\section*{Conventions}

\paragraph{Which energy is $E$?}
Let $H$ be a real symmetric, time-independent Hamiltonian matrix in a finite orthonormal basis of Slater determinants, with a nondegenerate, real, normalised ground state $|0\rangle$ of energy $E_0$. Set $\hbar=1$. The reference energy is fixed at $E_0$, and $E\ge0$ denotes an eigenvalue of $K=H-E_0$. For absorption the start vector is $\phi=(\mu-\langle0|\mu|0\rangle)|0\rangle$, with $\mu$ a real symmetric dipole matrix. It is orthogonal to $|0\rangle$, so each of its eigencomponents has $E>0$.

\paragraph{What is rotated?}
Time runs along the ray $te^{-i\alpha}$, with $t$ real and $0\le\alpha<\pi/2$. With $s=\sin\alpha$ and $c=\cos\alpha$,
\begin{equation}\label{eq:motion}
\frac{d\psi}{dt}=-ie^{-i\alpha}K\psi=-(s+ic)K\psi,\qquad \psi(0)=\phi .
\end{equation}
The first- and second-order propagators for one step are
\begin{equation}\label{eq:steps}
P_1=1+Z,\qquad P_2=1+Z+\tfrac12Z^2,\qquad Z=-(s+ic)K\,\Delta t .
\end{equation}
The spectrum is defined by a transform in the real parameter $t$,
\begin{equation}\label{eq:spectrum}
A(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i\omega t}\,\phi^\dagger\psi(t)\,dt .
\end{equation}
Line positions and widths refer to this dipole strength function, with no further factor of $\omega$.

\paragraph{Whose norm grows?}
Full configuration interaction quantum Monte Carlo (FCIQMC) represents the vector by signed real and imaginary walkers, which form a random vector $\hat\psi$. Suppose that each stochastic application of $Z$, given the current walkers, has the matrix product as its mean, and that annihilation and rounding preserve means. The second-order step has two stages, $\hat\psi_{1/2}=\hat\psi+\tfrac12Z\hat\psi$ and $\hat\psi'=\hat\psi+Z\hat\psi_{1/2}$. Averaging stage by stage shows that the mean $\psi$ is propagated by $P_1$ or $P_2$. Since the fluctuation $\hat\psi-\psi$ has zero mean,
\begin{equation}
\overline{\|\hat\psi\|^2}=\|\psi\|^2+\overline{\|\hat\psi-\psi\|^2}.
\end{equation}
The growth factors below concern the first term. The overlap in \eqref{eq:spectrum} is linear in the walkers, so its mean contains no such variance term.

\section*{First route: one complex factor per eigenstate}

\paragraph{Why a scalar suffices.}
Expand $\phi=\sum_n\phi_n|n\rangle$ in orthonormal eigenvectors of $K$, with weights $w_n=|\phi_n|^2$. Both propagators are polynomials in $K$, so one step multiplies the coefficient of an eigenvector of energy $E$ by
\begin{equation}
g_1=1+z\quad\text{or}\quad g_2=1+z+\tfrac12z^2,\qquad z=-(s+ic)x,\quad x=E\,\Delta t .
\end{equation}

\paragraph{The moduli, term by term.}
Use $\mathrm{Re}\,z=-sx$, $|z|^2=x^2$ and $\mathrm{Re}\,z^2=(2s^2-1)x^2$. Then
\begin{equation}\label{eq:g1}
|g_1|^2=1+2\,\mathrm{Re}\,z+|z|^2=1-2sx+x^2 ,
\end{equation}
\begin{equation}\label{eq:g2}
\begin{aligned}
|g_2|^2&=1+2\,\mathrm{Re}\,z+|z|^2+\mathrm{Re}\,z^2+|z|^2\,\mathrm{Re}\,z+\tfrac14|z|^4\\
&=1-2sx+2s^2x^2-sx^3+\tfrac14x^4 .
\end{aligned}
\end{equation}
In real time $s=0$, and the squared norm of the component is multiplied in each step by
\begin{equation}\label{eq:growth}
|g_1|^2=1+(E\Delta t)^2,\qquad |g_2|^2=1+\tfrac14(E\Delta t)^4 .
\end{equation}
After $N=t/\Delta t$ steps the logarithms of the accumulated factors are $E^2t\,\Delta t$ and $E^4t\,\Delta t^3/4$, to leading order in $x$. They depend on $E$, so rescaling the whole vector cannot undo the growth of components with different energies.

\paragraph{Amplitude or squared norm?}
Let $\Delta t\to0$ at fixed $t$. For both propagators $\ln g=z+O(z^2)$, while $Nz=-(s+ic)Et$ stays fixed. Hence
\begin{equation}\label{eq:damping}
g^N\longrightarrow e^{-iEt\cos\alpha}\,e^{-Et\sin\alpha}.
\end{equation}
The amplitude is damped by $e^{-Et\sin\alpha}$ and the squared norm by $e^{-2Et\sin\alpha}$. The phase advances at the reduced frequency $E\cos\alpha$.

\paragraph{From the decay to the line.}
The overlap $\phi^\dagger\psi(t)$ is the sum of the factors \eqref{eq:damping} with weights $w_n$. For $\alpha>0$ and $E>0$ each term is integrable:
\begin{equation}
\int_0^\infty e^{i(\omega-Ec)t-Est}\,dt=\frac{1}{Es-i(\omega-Ec)} .
\end{equation}
Taking the real part gives
\begin{equation}\label{eq:line}
A(\omega)=\sum_{n\ne0}\frac{w_n}{\pi}\,
\frac{E_n\sin\alpha}{(\omega-E_n\cos\alpha)^2+(E_n\sin\alpha)^2}.
\end{equation}
Each line is a Lorentzian with centre $\omega_c=E\cos\alpha$ and half width at half maximum $\Gamma=E\sin\alpha$. Its area over the whole real $\omega$ axis is $w_n$, independent of $\alpha$. The unrotated energy follows from $E=\omega_c/\cos\alpha=(\omega_c^2+\Gamma^2)^{1/2}$.

\paragraph{When does damping beat growth?}
For $s>0$ and $x>0$, equations \eqref{eq:g1} and \eqref{eq:g2} give
\begin{equation}\label{eq:stable}
\begin{aligned}
|g_1|\le1&\iff x\le2s,\\
|g_2|\le1&\iff p(x)=x^3-4sx^2+8s^2x-8s\le0 .
\end{aligned}
\end{equation}
The derivative $p'=3x^2-8sx+8s^2$ has discriminant $-32s^2<0$, so $p$ rises monotonically from $p(0)=-8s$ and has a single positive root $x_c$. No vector gains norm in a step if $E_{\max}\Delta t\le2s$ for $P_1$, or $E_{\max}\Delta t\le x_c$ for $P_2$. Here $E_{\max}$ is the largest eigenvalue of $K$, whether or not that state carries dipole weight.

\paragraph{What a finite step leaves in the line.}
Write $g=e^{-i(\omega_\Delta-i\Gamma_\Delta)\Delta t}$, using the principal logarithm. The samples $g^N$ lie on an exponential whose transform, for $\Gamma_\Delta>0$, is a Lorentzian with centre $\omega_\Delta$ and half width $\Gamma_\Delta$. From $\ln g_1=z-z^2/2+O(z^3)$ and $\ln g_2=z-z^3/6+O(z^4)$,
\begin{equation}\label{eq:finite}
\omega_\Delta-i\Gamma_\Delta=\frac{i\ln g}{\Delta t}=E\times
\begin{cases}
e^{-i\alpha}+\tfrac{i}{2}xe^{-2i\alpha}+O(x^2)&\text{for }P_1,\\
e^{-i\alpha}+\tfrac16x^2e^{-3i\alpha}+O(x^3)&\text{for }P_2 .
\end{cases}
\end{equation}
The leading changes of the half width are therefore $-\tfrac12Ex\cos2\alpha$ and $+\tfrac16Ex^2\sin3\alpha$.

\section*{Second route: norm balance and a linear system}

\paragraph{The two walker populations.}
Write $\psi=a+ib$ with real vectors $a$ and $b$, and stack them as $y=(a,b)$, so that $\|y\|=\|\psi\|$. The real and imaginary parts of \eqref{eq:motion} are
\begin{equation}\label{eq:real}
\frac{dy}{dt}=(cL-sD)\,y,\qquad
L=\begin{pmatrix}0&K\\-K&0\end{pmatrix},\quad
D=\begin{pmatrix}K&0\\0&K\end{pmatrix}.
\end{equation}
Because $K$ is symmetric, $L$ is antisymmetric. For any $y$ this gives
\begin{equation}\label{eq:anti}
y\cdot Ly=0,\qquad Ly\cdot L^2y=0,\qquad y\cdot L^2y=-\|Ly\|^2 .
\end{equation}
The block form also gives $\|Ly\|=\|K\psi\|$ and $\|L^2y\|=\|K^2\psi\|$.

\paragraph{Why the first-order step gains norm.}
At $\alpha=0$ the step is $y'=y+\Delta t\,Ly$. By \eqref{eq:anti} the increment is perpendicular to $y$, and the theorem of Pythagoras gives
\begin{equation}\label{eq:norm1}
\|\psi'\|^2=\|\psi\|^2+\Delta t^2\|K\psi\|^2 .
\end{equation}

\paragraph{Where the quadratic term goes.}
The second-order step is $y'=y+\Delta t\,Ly+\tfrac12\Delta t^2L^2y$. In its square the terms odd in $\Delta t$ vanish by \eqref{eq:anti}. The remaining cross term, $\Delta t^2\,y\cdot L^2y$, cancels $\Delta t^2\|Ly\|^2$, which leaves
\begin{equation}\label{eq:norm2}
\|\psi'\|^2=\|\psi\|^2+\tfrac14\Delta t^4\|K^2\psi\|^2 .
\end{equation}
Both identities hold for an arbitrary vector. For $K\psi=E\psi$ they yield the factors $1+(E\Delta t)^2$ and $1+(E\Delta t)^4/4$, in agreement with \eqref{eq:growth}.

\paragraph{Damping as a balance.}
Take the scalar product of \eqref{eq:real} with $2y$. The antisymmetric part drops out:
\begin{equation}\label{eq:balance}
\frac{d}{dt}\|\psi\|^2=-2s\,y\cdot Dy=-2s\,\psi^\dagger K\psi .
\end{equation}
The generator in \eqref{eq:motion} commutes with $K$, so a vector that starts in an eigenspace stays there. For it the right side is $-2sE\|\psi\|^2$, and its norm decays as $e^{-Et\sin\alpha}$.

A vector that starts orthogonal to $|0\rangle$ likewise stays orthogonal. The variational principle then gives $\psi^\dagger K\psi\ge E_1\|\psi\|^2$, where $E_1>0$ is the lowest excitation energy. With \eqref{eq:balance} this implies $\|\psi(t)\|\le\|\phi\|e^{-E_1st}$.

\paragraph{The spectrum without the time dependence.}
For $s>0$ that bound makes $X=\int_0^\infty e^{i\omega t}\psi\,dt$ converge and removes the boundary term at infinity. Multiply \eqref{eq:motion} by $e^{i\omega t}$ and integrate by parts. The left side becomes $-\phi-i\omega X$, so
\begin{equation}
\bigl[sK-i(\omega-cK)\bigr]X=\phi .
\end{equation}
Multiplying by $sK+i(\omega-cK)$ makes the matrix on the left real:
\begin{equation}
MX=\bigl[sK+i(\omega-cK)\bigr]\phi,\qquad M=\omega^2-2\omega cK+K^2 .
\end{equation}
For nonzero real $v$ orthogonal to $|0\rangle$, one has $v\cdot Mv=\|(\omega-cK)v\|^2+s^2\|Kv\|^2>0$, so $M$ is invertible on that subspace. Since $\phi$ is real, $\mathrm{Re}\,X=sM^{-1}K\phi$, and
\begin{equation}\label{eq:operator}
A(\omega)=\frac{s}{\pi}\,\phi\cdot M^{-1}K\phi .
\end{equation}

\paragraph{Reading off position and width.}
The matrix $M^{-1}K$ does not couple different eigenspaces, so their contributions add. A component of energy $E$ and weight $w$ contributes
\begin{equation}
\frac{w}{\pi}\,\frac{Es}{\omega^2-2\omega Ec+E^2}.
\end{equation}
The quadratic denominator has its minimum $E^2s^2$ at $\omega=Ec$ and reaches twice that value at $\omega=Ec\pm Es$. This is the Lorentzian of \eqref{eq:line}.

\section*{What each route assumes}

\paragraph{Both.}
The Hamiltonian, reference energy and step are fixed, and the walker updates are unbiased. The factors \eqref{eq:growth} hold at $\alpha=0$ for any step size. The line \eqref{eq:line} requires $\alpha>0$, continuous time and an unlimited time interval. It also requires $E>0$: if the reference is raised above a populated level, $E$ is negative for that level, \eqref{eq:damping} grows, and the integral \eqref{eq:spectrum} diverges.

\paragraph{The first route.}
It assumes a complete orthonormal eigenbasis from the outset. It makes no use of $H$ being real and thus covers complex Hermitian matrices. It takes $\Delta t\to0$ before the time integral. Because it follows both modulus and phase at finite step, it also yields \eqref{eq:stable} and \eqref{eq:finite}.

\paragraph{The second route.}
It assumes real symmetric $K$ to obtain \eqref{eq:real}, and real $\phi$ to obtain \eqref{eq:operator}. The identities \eqref{eq:norm1} and \eqref{eq:norm2} need neither eigenvectors nor a sign of $K$. For damping and line shape it takes the differential equation \eqref{eq:motion} as its premise, and it uses the gap $E_1>0$ to discard the boundary term. Eigenspaces enter when the general identities are specialised to one line.

\section*{The sizes in a model}

\paragraph{A two-centre defect.}
Model a defect in a gate oxide by two sites holding two electrons of opposite spin, with an assumed hopping energy $J$ of 1 eV and an assumed on-site repulsion $U$ of 3 eV. Label the determinants by the sites of the up and down electrons, in the order $11,12,21,22$:
\begin{equation}
H=\begin{pmatrix}U&-J&-J&0\\-J&0&0&-J\\-J&0&0&-J\\0&-J&-J&U\end{pmatrix},\qquad
\mu\propto\mathrm{diag}(1,0,0,-1).
\end{equation}
The vectors $(1,0,0,-1)$ and $(0,1,-1,0)$ have energies $U$ and $0$. The two symmetric combinations have $(U\pm R)/2$, with $R=(U^2+16J^2)^{1/2}$. The dipole maps the symmetric ground state onto a multiple of $(1,0,0,-1)$. The model therefore has one line, at $E=(U+R)/2$, which is 4 eV, while $E_{\max}=R$ is 5 eV.

\paragraph{Growth and its cure.}
Restore $\hbar$ and choose a step of 0.01 fs, so that $x=E\Delta t/\hbar$ is 0.0608. After 1000 real-time steps the squared norm has grown by a factor of 39.9 with $P_1$ and 1.0034 with $P_2$.

For a rotation angle of 0.1 rad, \eqref{eq:stable} permits steps up to 0.0263 fs with $P_1$ and 0.138 fs with $P_2$; the chosen step meets both bounds. In continuous time the line lies at 3.980 eV with half width 0.399 eV. At the chosen step, the unexpanded logarithm in \eqref{eq:finite} gives a centre of 3.999 eV and a half width of 0.279 eV for $P_1$, against 3.982 eV and 0.400 eV for $P_2$. The first-order step thus narrows the model's line even though it is stable, and the second-order width lies closer to $E\sin\alpha$.

Compared with the continuous-time value $E\sin\alpha$, the half width $\Gamma_\Delta$ of $P_1$ falls steadily as the step increases, while that of $P_2$ stays close to it up to much larger steps, as plotted for $E$ of 4 eV and $\alpha$ of 0.1 rad. The widths reach zero at 0.0329 fs for $P_1$ and 0.173 fs for $P_2$; beyond these steps the component grows, and a negative $\Gamma_\Delta$ no longer describes a line. The marked bounds from \eqref{eq:stable} lie at smaller steps because they are set by $E_{\max}$ rather than by $E$.

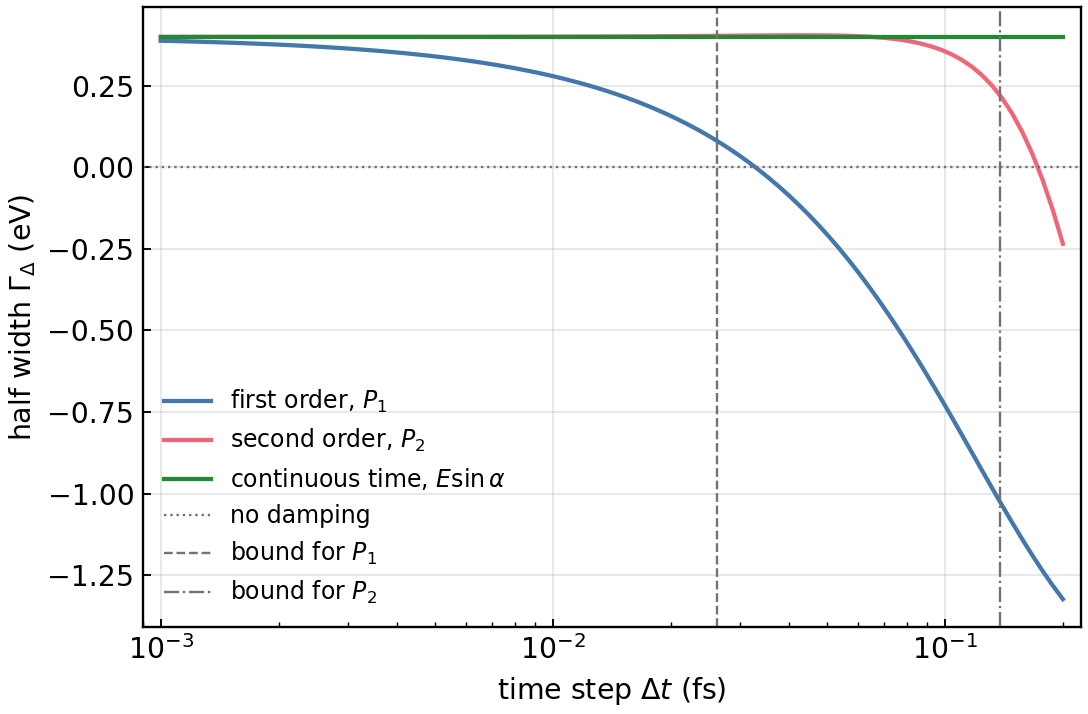

